NO yield of fully decomposed N₂O

If every O atom set free by the decomposition of N₂O reacts with another N₂O molecule, a fraction b of them giving 2NO and the rest N₂ + O₂, then the fully decomposed gas has, before any NO₂ forms, the mole fractions

x(NO) = 2b/3,  x(O₂) = (1 − b)/3,  x(N₂) = (2 − b)/3.  (1)

1. Beside "if": the premises

The gas is the annealing ambient above an oxidised silicon carbide wafer. Amounts n are counted in molecules, V is the volume of the gas, and the mole fraction of a species is its amount divided by the total amount. The number density of N₂O is written c and that of free O atoms a. Equation (1) rests on five premises.

P1. The gas is an ideal, uniform, closed portion, held at a fixed absolute temperature T, and it starts as n₀ molecules of pure N₂O. Wafer and walls take up no gas and catalyse no reaction.

P2. Three irreversible steps run, and no others:

N₂O → N₂ + O  (R1)
O + N₂O → 2NO  (R2)
O + N₂O → N₂ + O₂  (R3)

P3. R2 and R3 obey the law of mass action. Their numbers of events per unit volume and time are k₂ac and k₃ac, with positive rate constants k₂ and k₃ that depend on temperature alone.

P4. Every O atom made in R1 is consumed in R2 or R3, so that the stock of free O atoms is counted as zero in the balances.

P5. The reaction is followed until no N₂O is left.

These premises prescribe neither a rate law for R1 nor the volume. They therefore cover a rigid vessel as well as a plug of gas that moves along a furnace tube at constant pressure without mixing with its neighbours.

2. Beside "reacts": the bookkeeping

Let ξ₁, ξ₂ and ξ₃ be the numbers of times that R1, R2 and R3 have occurred since the start. Each event of any kind removes one N₂O. An O atom is made in R1 and removed in R2 or R3. NO comes in pairs from R2, O₂ comes from R3, and N₂ comes from both R1 and R3. Hence

n(N₂O) = n₀ − ξ₁ − ξ₂ − ξ₃,
n(O) = ξ₁ − ξ₂ − ξ₃,
n(NO) = 2ξ₂,
n(O₂) = ξ₃,
n(N₂) = ξ₁ + ξ₃.  (2)

In the sum of the five lines the coefficient of ξ₁ is −1 + 1 + 1 = 1, that of ξ₂ is −1 − 1 + 2 = 0, and that of ξ₃ is −1 − 1 + 1 + 1 = 0. The total amount is therefore

n(total) = n₀ + ξ₁.  (3)

R2 and R3 each turn two particles into two, so the whole growth of the particle number is due to R1. Three unknowns remain, and P3, P4 and P5 supply one condition each.

3. Beside "a fraction b": why it is a constant

By P3 the two competing steps advance with time t as

dξ₂/dt = Vk₂ac,  dξ₃/dt = Vk₃ac.

The factor Vac changes during the decomposition, but it is common to both rates. With the abbreviations

κ = k₂ + k₃,  b = k₂/κ,  (4)

the first rate is b times the sum of the two at every instant:

dξ₂ = b d(ξ₂ + ξ₃).  (5)

At fixed T the number b is constant, and it lies between 0 and 1 because both rate constants are positive. All extents start from zero, so integration of (5) gives

ξ₂ = b(ξ₂ + ξ₃),  ξ₃ = (1 − b)(ξ₂ + ξ₃).  (6)

The histories of a, c and V have dropped out. By the convention of P3, b counts reaction events: NO molecules appear at the rate 2k₂ac per unit volume, and that factor 2 stands in (2), outside the definition of b.

4. Beside "another N₂O": half of the feed goes each way

P4 sets the second line of (2) to zero, and P5 sets the first line to zero:

ξ₁ = ξ₂ + ξ₃,  ξ₁ + ξ₂ + ξ₃ = n₀.

Inserting the first relation in the second gives 2ξ₁ = n₀. One half of the N₂O molecules thus falls apart by R1, and the other half is destroyed by the O atoms so released. With (6),

ξ₁ = n₀/2,  ξ₂ = bn₀/2,  ξ₃ = (1 − b)n₀/2.  (7)

Putting (7) into the last three lines of (2) gives

n(NO) = bn₀,
n(O₂) = (1 − b)n₀/2,
n(N₂) = n₀/2 + (1 − b)n₀/2 = (2 − b)n₀/2.  (8)

For two molecules of the feed these amounts are the net reaction

2N₂O → 2b NO + (1 − b) O₂ + (2 − b) N₂.  (9)

The right side holds 2b + 2(2 − b) = 4 nitrogen atoms and 2b + 2(1 − b) = 2 oxygen atoms, as the left side does.

5. Beside the denominator 3: the result

By (3) and (7) the final total is n(total) = 3n₀/2, whatever the value of b. Dividing each amount in (8) by it gives

x(NO) = bn₀/(3n₀/2) = 2b/3,
x(O₂) = [(1 − b)n₀/2]/(3n₀/2) = (1 − b)/3,
x(N₂) = [(2 − b)n₀/2]/(3n₀/2) = (2 − b)/3.

This is (1), valid under P1 to P5. The three numerators add up to 3, so the fractions add up to 1.

Since 0 < b < 1, the NO fraction lies below 2/3, the O₂ fraction lies below 1/3, and the N₂ fraction lies between 1/3 and 2/3. The wafer is offered NO and O₂ in the ratio

x(NO)/x(O₂) = 2b/(1 − b) = 2k₂/k₃,  (10)

so NO outnumbers O₂ when b > 1/3. The pressure does not appear in (1) or (10). Under these premises a change of pressure scales the partial pressures of NO and O₂ together and leaves their ratio as it is.

6. Beside "yield": what is divided by what

Equation (8) gives b molecules of NO per N₂O molecule fed. The feed contains n₀ oxygen atoms and 2n₀ nitrogen atoms, so NO carries the fraction b of the oxygen and the fraction b/2 of the nitrogen. The mole fraction 2b/3 differs from both because it refers to the enlarged number of molecules after the reaction.

By Dalton's law the partial pressure of a species is its mole fraction times the total pressure. At constant total pressure p the volume grows by the factor 3/2, and p(NO) = 2bp/3. In a rigid vessel filled to the pressure p₀ at the temperature T, the total pressure rises to 3p₀/2, and

p(NO) = bp₀,  p(O₂) = (1 − b)p₀/2,  p(N₂) = (2 − b)p₀/2.  (11)

7. Beside "fully decomposed": the way there

Drop P5 and define the conversion X = 1 − n(N₂O)/n₀. The first line of (2) now reads ξ₁ + ξ₂ + ξ₃ = n₀X, and P4 gives

ξ₁ = ξ₂ + ξ₃ = n₀X/2.  (12)

Each amount in (8) is thereby multiplied by X, while the total (3) becomes n₀(2 + X)/2. The mole fractions are

x(NO) = 2bX/(2 + X),
x(O₂) = (1 − b)X/(2 + X),
x(N₂) = (2 − b)X/(2 + X),
x(N₂O) = 2(1 − X)/(2 + X).  (13)

At X = 1 they reduce to (1). The slope of the NO fraction with respect to X is 4b/(2 + X)², which is positive, so 2b/3 is the largest NO fraction reached on the way. The ratio (10) holds at every conversion above zero, because the factor X/(2 + X) cancels from it.

8. Beside "every O atom": the atoms that find no partner

An O atom needs an N₂O molecule to react with, and N₂O runs out. To obtain P4 and P5 as limits of the kinetics, keep P1 to P3 and add two premises for this comment: the volume is fixed, and R1 is of first order with a positive constant k₁. Then

dc/dt = −(k₁ + κa)c,  da/dt = (k₁ − κa)c,  (14)

with c = c₀ = n₀/V and a = 0 at t = 0. The first equation makes c equal to c₀ times an exponential, so c stays positive at finite times. The variable s = κ∫c dt, with the integral taken from the start, therefore rises with t and can replace it. Dividing (14) by ds/dt = κc and writing a* = k₁/κ gives the linear equations

da/ds = a* − a,  dc/ds = −(a* + a).

The first has the solution a = a*[1 − exp(−s)]. With it the second becomes dc/ds = −a*[2 − exp(−s)]. In terms of ε = k₁/(κc₀) = a*/c₀ the two solutions are

a/c₀ = ε[1 − exp(−s)],
c/c₀ = 1 − ε[2s − 1 + exp(−s)].  (15)

The first line shows that 0 ≤ a < a*, so the stock of free atoms stays below εn₀ throughout. It also places the decay rate k₁ + κa in (14) between k₁ and 2k₁, whence

exp(−2k₁t) ≤ c/c₀ ≤ exp(−k₁t).  (16)

P5 is thus the limit k₁t → ∞. In that limit s tends to the value s₁ at which the second line of (15) vanishes:

2s₁ − 1 + exp(−s₁) = 1/ε.  (17)

The left side starts from zero and has a slope of at least 1, so there is one positive root. The number of O atoms left at the end is δn₀, where

δ = ε[1 − exp(−s₁)],  0 < δ < ε.  (18)

Now repeat comment 4 with ξ₁ − ξ₂ − ξ₃ = δn₀ in place of zero. Adding this to ξ₁ + ξ₂ + ξ₃ = n₀, and then subtracting it, gives ξ₁ = (1 + δ)n₀/2 and ξ₂ + ξ₃ = (1 − δ)n₀/2. Equation (6) did not use P4 and still holds, so n(NO) = b(1 − δ)n₀. The total (3) is (3 + δ)n₀/2. Therefore

x(NO) = 2b(1 − δ)/(3 + δ) = (2b/3)(1 − D),
D = 4δ/(3 + δ) < 4ε/3.  (19)

P4 is the limit ε → 0, and in this kinetic model the final NO fraction falls short of 2b/3 by a relative amount smaller than 4ε/3.

9. Beside the form of (1): what atom counting gives by itself

Let two N₂O molecules end, by any mechanism, as α molecules of N₂, β of NO and γ of O₂ on average, with no other product. Conservation of nitrogen and of oxygen requires

2α + β = 4,  β + 2γ = 2.

The sum of these equations is 2(α + β + γ) = 6, so there are 3 product molecules. Writing β = 2B gives α = 2 − B and γ = 1 − B. The form of (1), with some number B in place of b, thus follows from conservation of atoms. What P2 to P4 add is the identity B = k₂/(k₂ + k₃).

To see B depart from b, let a fraction f of the O atoms react with N₂O and let the rest pair up to O₂. For each event of R1 the gas then loses 1 + f molecules of N₂O. It gains 2fb of NO, 1 + f(1 − b) of N₂ and f(1 − b) + (1 − f)/2 of O₂, which add up to 3(1 + f)/2. Dividing the NO by this total gives

x(NO) = 2B/3,  B = 2fb/(1 + f).  (20)

Since 2f ≤ 1 + f, pairing of O atoms makes B smaller than b or, at f = 1, leaves it equal. The cases f = 1, b = 1/3 and f = 1/2, b = 1/2 both give B = 1/3 and hence the same final gas. A final composition therefore determines b when P4 is taken as a premise, and it gives a lower bound on b when f is unknown.

10. Beside "before any NO₂ forms": what that step changes

Let the mixture (9) react afterwards by 2NO + O₂ → 2NO₂, with η events per two molecules of the original feed. The amounts become 2(b − η) of NO, 1 − b − η of O₂, 2η of NO₂ and 2 − b of N₂, with the total 3 − η. No amount can be negative, so η is at most the smaller of b and 1 − b. The reactant that limits this step is NO for b < 1/2 and O₂ for b > 1/2. The fractions are

x(NO) = 2(b − η)/(3 − η),  x(NO) + x(NO₂) = 2b/(3 − η).  (21)

The first falls as η grows, since its slope is 2(b − 3)/(3 − η)², which is negative. The second rises, since its denominator shrinks. For η > 0 neither equals 2b/3.

The step changes neither the amount of N₂ nor the combined amount of NO and NO₂. Their ratio is therefore independent of η:

r = [x(NO) + x(NO₂)]/x(N₂) = 2b/(2 − b).

Solving for b gives b = 2r/(2 + r), which recovers the branching fraction from a sample in which NO₂ has already formed.

11. Beside b again: its dependence on temperature

Add the premise that both rate constants have the Arrhenius form, k₂ = A₂ exp(−E₂/(kB T)) and k₃ = A₃ exp(−E₃/(kB T)). Here kB is the Boltzmann constant, and the prefactors and activation energies are constants. By (4) the ratio b/(1 − b) equals k₂/k₃. With A = A₂/A₃ and ΔE = E₂ − E₃,

b/(1 − b) = A exp(−ΔE/(kB T)),
b(T) = 1/[1 + exp(ΔE/(kB T))/A].  (22)

The yield thus depends on the ratio of the prefactors and the difference of the activation energies. The logarithm of the first line is ln b − ln(1 − b) = ln A − ΔE/(kB T). Differentiating it with respect to T, and using 1/b + 1/(1 − b) = 1/[b(1 − b)], gives db/dT and hence

dx(NO)/dT = (2/3) b(1 − b) ΔE/(kB T²).  (23)

The NO fraction rises with temperature when R2 has the higher activation energy.

If T changes during the decomposition, (5) still holds at each instant, and (12) turns it into dξ₂ = b n₀ dX/2. Integration up to X = 1 gives (7), and so (1), with b replaced by the mean ∫₀¹ b(T(X)) dX. The temperatures that count are those at which the N₂O is consumed. For ΔE > 0, gas that decomposes in part while it is still being heated therefore ends with less NO than gas that decomposes wholly at the final temperature.

12. Beside "fitted": from readings to b(T)

Suppose that the final NO fraction xᵢ is known at several different temperatures Tᵢ, each run obeying P1 to P5. By (1), bᵢ = 3xᵢ/2. Choose the annealing temperature Tₐ as the reference and define

yᵢ = ln[bᵢ/(1 − bᵢ)] = ln[3xᵢ/(2 − 3xᵢ)],  zᵢ = Tₐ/Tᵢ,  θ = ΔE/(kB Tₐ).

Equation (22) becomes the straight line y = ln A − θz. The fit is defined as the minimum of Σ(yᵢ − ln A + θzᵢ)², with equal weights. Setting the derivative with respect to ln A to zero gives

ln A = ⟨y⟩ + θ⟨z⟩,  (24)

where ⟨ ⟩ denotes the mean over the readings. With (24) the sum becomes Σ[(yᵢ − ⟨y⟩) + θ(zᵢ − ⟨z⟩)]². This is a parabola in θ that opens upward, and its derivative vanishes at

θ = −Σ(zᵢ − ⟨z⟩)(yᵢ − ⟨y⟩)/Σ(zᵢ − ⟨z⟩)².  (25)

At the annealing temperature z = 1, so

b(Tₐ) = 1/[1 + exp(θ − ln A)].  (26)

13. Numerical illustration: an anneal at 1300 °C

An oxidised silicon carbide wafer is annealed at 1300 °C, that is Tₐ = 1573.15 K, in a rigid vessel filled with N₂O to p₀ = 60 kPa at that temperature. The function b(T) is fitted to four made-up readings of the final NO fraction, so all results below belong to this model gas. Each line gives a reading, its coordinates z and y, and the NO fraction 2b/3 that the fit returns.

1050 °C:  x = 0.15,  z = 1.1889,  y = -1.2368,  fitted x = 0.150
1150 °C:  x = 0.19,  z = 1.1054,  y = -0.9198,  fitted x = 0.187
1250 °C:  x = 0.22,  z = 1.0328,  y = -0.7082,  fitted x = 0.224
1350 °C:  x = 0.26,  z = 0.9692,  y = -0.4473,  fitted x = 0.258

The means are ⟨z⟩ = 1.0741 and ⟨y⟩ = -0.8280. Equations (25) and (24) give θ = 3.523 and ln A = 2.956, which correspond to ΔE = 0.478 eV and A = 19.2. Equation (26) then gives b = 0.362 at the annealing temperature.

To check P4 and P5 within the model of comment 8, take the assumed rate constants k₁ = 20 s⁻¹ and κ = 5 × 10⁻¹⁴ cm³/s, and a holding time of 1 s. The ideal gas law gives c₀ = p₀/(kB Tₐ) = 2.76 × 10¹⁸ cm⁻³, so ε = 1.45 × 10⁻⁴. By (16) the fraction of the N₂O that survives the holding time is at most 2.1 × 10⁻⁹. By (17) to (19) the leftover O atoms lower the final NO fraction by the relative amount D = 1.93 × 10⁻⁴, less than one part in a thousand.

With the fitted b, equation (1) gives

x(NO) = 0.241,  x(O₂) = 0.213,  x(N₂) = 0.546.

The total pressure rises to 90 kPa, of which, by (11), NO supplies 21.7 kPa, O₂ supplies 19.1 kPa and N₂ supplies 49.1 kPa. The fitted ΔE is positive, so the NO fraction grows with the annealing temperature, at the rate 3.45 × 10⁻⁴ per kelvin according to (23). The fitted b exceeds 1/3, so before any NO₂ forms the wafer is offered more NO than O₂: by (10), 1.13 molecules of NO for each molecule of O₂.

Above which temperature does the model gas offer the wafer more NO than O₂? The plot shows the four readings and the final fractions of both species from (1) and (22), with the fitted ΔE = 0.478 eV and A = 19.2 held fixed. The NO fraction rises with temperature while the O₂ fraction falls, and the curves cross where b = 1/3, near 1246 °C, so the anneal at 1300 °C lies on the side richer in NO.

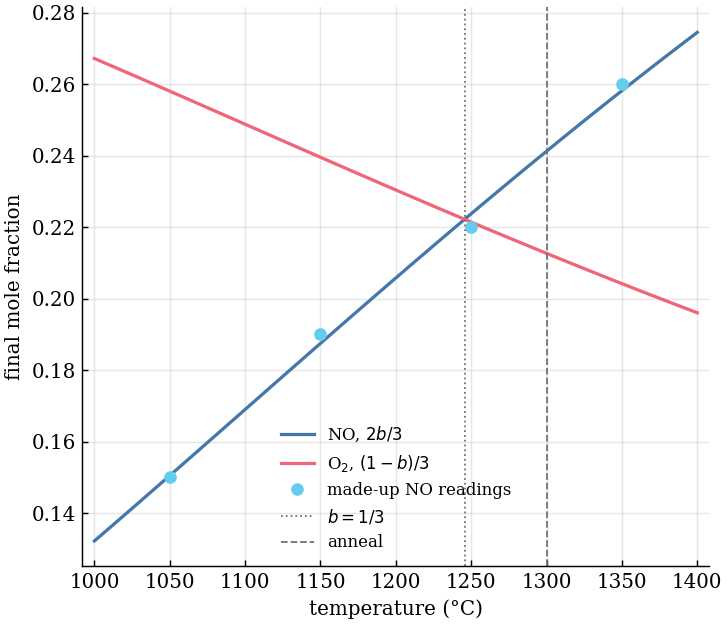

